The resistance noise of a metal line has the spectral density $S(\omega,T)$, with local exponent $\gamma=-\partial\ln S/\partial\ln\omega$ at fixed $T$. For a temperature-independent spectrum of activated defects that is broad and varies slowly on the scale $kT$, with attempt time $\tau_0$ and $\omega\tau_0<1$, the noise approximately obeys the Dutta-Horn relation

$$\gamma=1-\frac{1}{\ln(\omega\tau_0)}\left[\frac{\partial\ln S}{\partial\ln T}-1\right],\qquad \tilde E=-kT\ln(\omega\tau_0),$$

where $\tilde E$ is the energy near which the noise probes the defects. The comments below take up its phrases in turn.

**"activated defects": what one defect contributes**

Let a defect hop between two states of equal energy, at rate $r$ each way, and let the resistance differ by $\Delta R$ between them. Each state has probability 1/2, so the variance is $A=(\Delta R/2)^2$. A deviation from equal occupation decays at the rate $2r=1/\tau$, with $\tau=\tau_0e^{E/kT}$. The correlation function is therefore $Ae^{-|t|/\tau}$. With the one-sided density per hertz,

$$S=(\Delta R)^2\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\frac{(\Delta R)^2\,\tau}{1+\omega^2\tau^2}=\frac{2}{\omega}\,A\,\mathrm{sech}\,x,\qquad x=\ln\omega\tau=\frac{E-\tilde E}{kT}.$$

The last form shows where $\tilde E$ comes from: it is the barrier for which $\omega\tau=1$.

**"$-1$": the number in the bracket is an average**

For independent defects, $S=(2/\omega)\sum_iA_i\,\mathrm{sech}\,x_i$. Write $L=-\ln(\omega\tau_0)$, and let $\langle\cdot\rangle$ be the average with weights $A_i\,\mathrm{sech}\,x_i$. The two derivatives of $x_i$ are

$$\frac{\partial x_i}{\partial\ln\omega}=1,\qquad \frac{\partial x_i}{\partial\ln T}=-\frac{E_i}{kT}=-(x_i+L).$$

Since $d\,\mathrm{sech}\,x/dx=-\mathrm{sech}\,x\tanh x$, temperature-independent $A_i$ give

$$\gamma=1+\langle\tanh x\rangle,\qquad \frac{\partial\ln S}{\partial\ln T}=L(\gamma-1)+m,\qquad m=\langle x\tanh x\rangle.$$

Solving for the exponent,

$$\gamma=1-\frac{1}{\ln(\omega\tau_0)}\left[\frac{\partial\ln S}{\partial\ln T}-m\right].$$

This identity needs no broad spectrum. The Dutta-Horn relation holds at a point $(\omega,T)$ exactly when $m=1$ there.

**"obeys": two defects suffice at one point**

Place two defects at $E_\pm=\tilde E\pm a\,kT$, with variances $A(1\pm p)/2$ and $-1\le p\le1$. Both have the same $\mathrm{sech}\,x$, so $m=a\tanh a$. The condition $m=1$ becomes

$$a\tanh a=1,$$

with the positive root $a=$ 1.1997. Then $\tanh a=1/a$, and

$$\gamma=1+\frac pa,\qquad \frac{\partial\ln S}{\partial\ln T}=1+\frac{Lp}{a}.$$

Inserting the second expression into the Dutta-Horn relation returns the first. At $p=\pm1$ a single defect remains, and its exponent is fixed at $1\pm1/a$. The second defect makes $\gamma$ adjustable between these values.

For numbers, take a model metal line standing for a ruthenium line measured from 0.01 Hz to 10 Hz at 400 K. The attempt time 10⁻¹³ s and the asymmetry $p=$ 0.2 are assumed, so the energies belong to the model, not to ruthenium. Tune the pair at 1 Hz:

- $L=$ 28.10 and $\tilde E=$ 0.9684 eV.
- The barriers are 0.9271 eV and 1.010 eV.
- The temperature slope is $\partial\ln S/\partial\ln T=$ 5.684.
- The relation gives $\gamma=$ 1.1667, and the frequency slope gives 1.1667.

**"broad": what a continuous spectrum adds**

Replace the sum by an integral over a density $D(E)$ of variance per unit energy, extended over the whole energy axis. Suppose $D(\tilde E+\epsilon)+D(\tilde E-\epsilon)$ does not depend on $\epsilon$. The odd part of $D$ about $\tilde E$ then drops out of both integrals in $m$, and integration by parts gives

$$m=\frac{\int x\tanh x\,\mathrm{sech}\,x\,dx}{\int\mathrm{sech}\,x\,dx}=\frac{\pi}{\pi}=1.$$

A constant density meets this condition at every $\omega$ and $T$. For a broad density that varies slowly on the scale $kT$, the sum is nearly constant where $\mathrm{sech}\,x$ has its weight, so $m\approx1$ and the relation holds approximately. The pair meets $m=1$ by the choice of its two barriers.

A density that is not constant shows the cost of curvature. Let $D\propto e^{E/E_0}$ with $q=kT/E_0$ and $0<q<1$. Then

$$S=\frac{2\pi kT}{\omega}\,\frac{D(\tilde E)}{\cos(\pi q/2)},\qquad \gamma=1+q,\qquad m=1+\frac{\pi q}{2}\tan\frac{\pi q}{2}.$$

The exponent does not depend on frequency. Subtracting it from the value $\gamma_{\rm DH}$ that the relation predicts leaves

$$\gamma_{\rm DH}-\gamma=\frac{m-1}{L}.$$

Choose $q=p/a$, so that this density and the pair share the same $\gamma$ at 1 Hz. This sets $E_0=$ 0.207 eV. The table compares both models at 400 K.

| $f$ (Hz) | $\tilde E$ (eV) | pair: $\gamma$ | pair: $\gamma_{\rm DH}$ | exponential: $\gamma$ | exponential: $\gamma_{\rm DH}$ |
|---|---|---|---|---|---|
| 0.01 | 1.1272 | 0.0021 | 0.0796 | 1.1667 | 1.1689 |
| 1 | 0.9684 | 1.1667 | 1.1667 | 1.1667 | 1.1692 |
| 10 | 0.8891 | 1.8273 | 1.8361 | 1.1667 | 1.1694 |

The pair matches the relation at its tuned point. At both ends of the band the exponential density lies closer to the relation than the pair does.

The frequency $f$ runs from 0.01 Hz to 10 Hz in the plot of the difference $\gamma_{\rm DH}-\gamma$ for both models, with $T=$ 400 K, $\tau_0=$ 10⁻¹³ s and $p=$ 0.2 held fixed and the pair tuned at 1 Hz. The pair's difference is zero at the tuned point, dips below zero on either side and is positive at both ends of the band. For the exponential density it stays slightly above zero throughout.

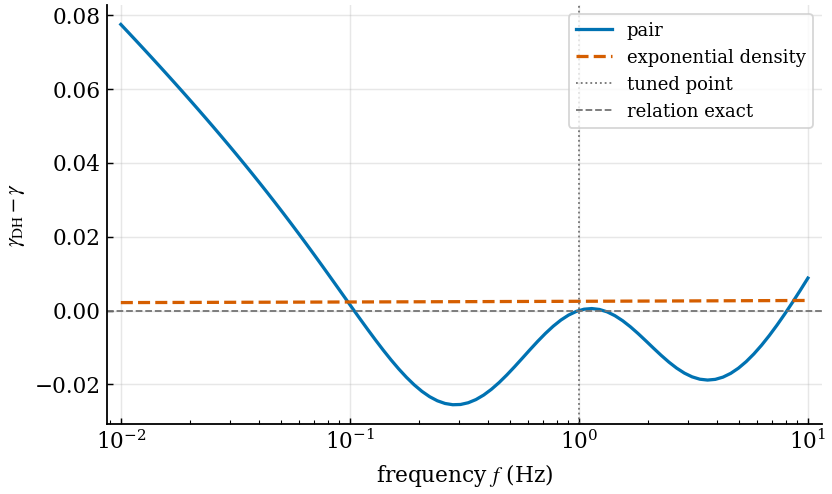

The extension to $E<0$ can be bounded. There $\mathrm{sech}\,x<2e^x$, so the fraction of $S$ from negative barriers is below $2\cos(\pi q/2)\,e^{-(1+q)L}/[\pi(1+q)]$. At 10 Hz this bound is 4.5 × 10⁻¹⁴.

**"near which": how near to $\tilde E$**

For a constant density the weight is $\mathrm{sech}\,x$. It peaks at $\tilde E$ and has the full width at half height $2kT\,\mathrm{arcosh}\,2=$ 90.8 meV. For the exponential density the weight $e^{qx}\,\mathrm{sech}\,x$ peaks where $\tanh x=q$, which lies 5.80 meV above $\tilde E$.

Sweeping the frequency from 0.01 Hz to 10 Hz moves $\tilde E$ down by $kT\ln(f_{\max}/f_{\min})=$ 0.238 eV. At fixed frequency, $\tilde E$ is proportional to $T$.

**"$\omega$": angular frequency**

The condition $\omega\tau=1$ contains $\omega=2\pi f$. Putting $f$ in its place raises the inferred energy by $kT\ln2\pi$, which is 63.4 meV here.

**"temperature-independent": a condition on the weights**

If every $A_i$ is proportional to $T^b$, then $\partial\ln S/\partial\ln T$ gains the term $b$, while $\gamma$ at fixed $T$ keeps its form. With $m=1$ the relation becomes

$$\gamma=1-\frac{1}{\ln(\omega\tau_0)}\left[\frac{\partial\ln S}{\partial\ln T}-1-b\right].$$

The same bookkeeping applies to normalised noise. Dividing $S$ by $R^2$ adds $-2\,\partial\ln R/\partial\ln T$ to the temperature slope, and this term has to be removed before the relation is used.

**"$\ln(\omega\tau_0)$": the sign of the logarithm**

Because $\omega\tau_0<1$, the logarithm is negative. Where the relation holds, noise that grows faster than linearly with $T$ therefore goes with $\gamma>1$, and noise that grows more slowly goes with $\gamma<1$. In the pair, $p>0$ puts the larger variance on the higher barrier, which gives the first case at the tuned point.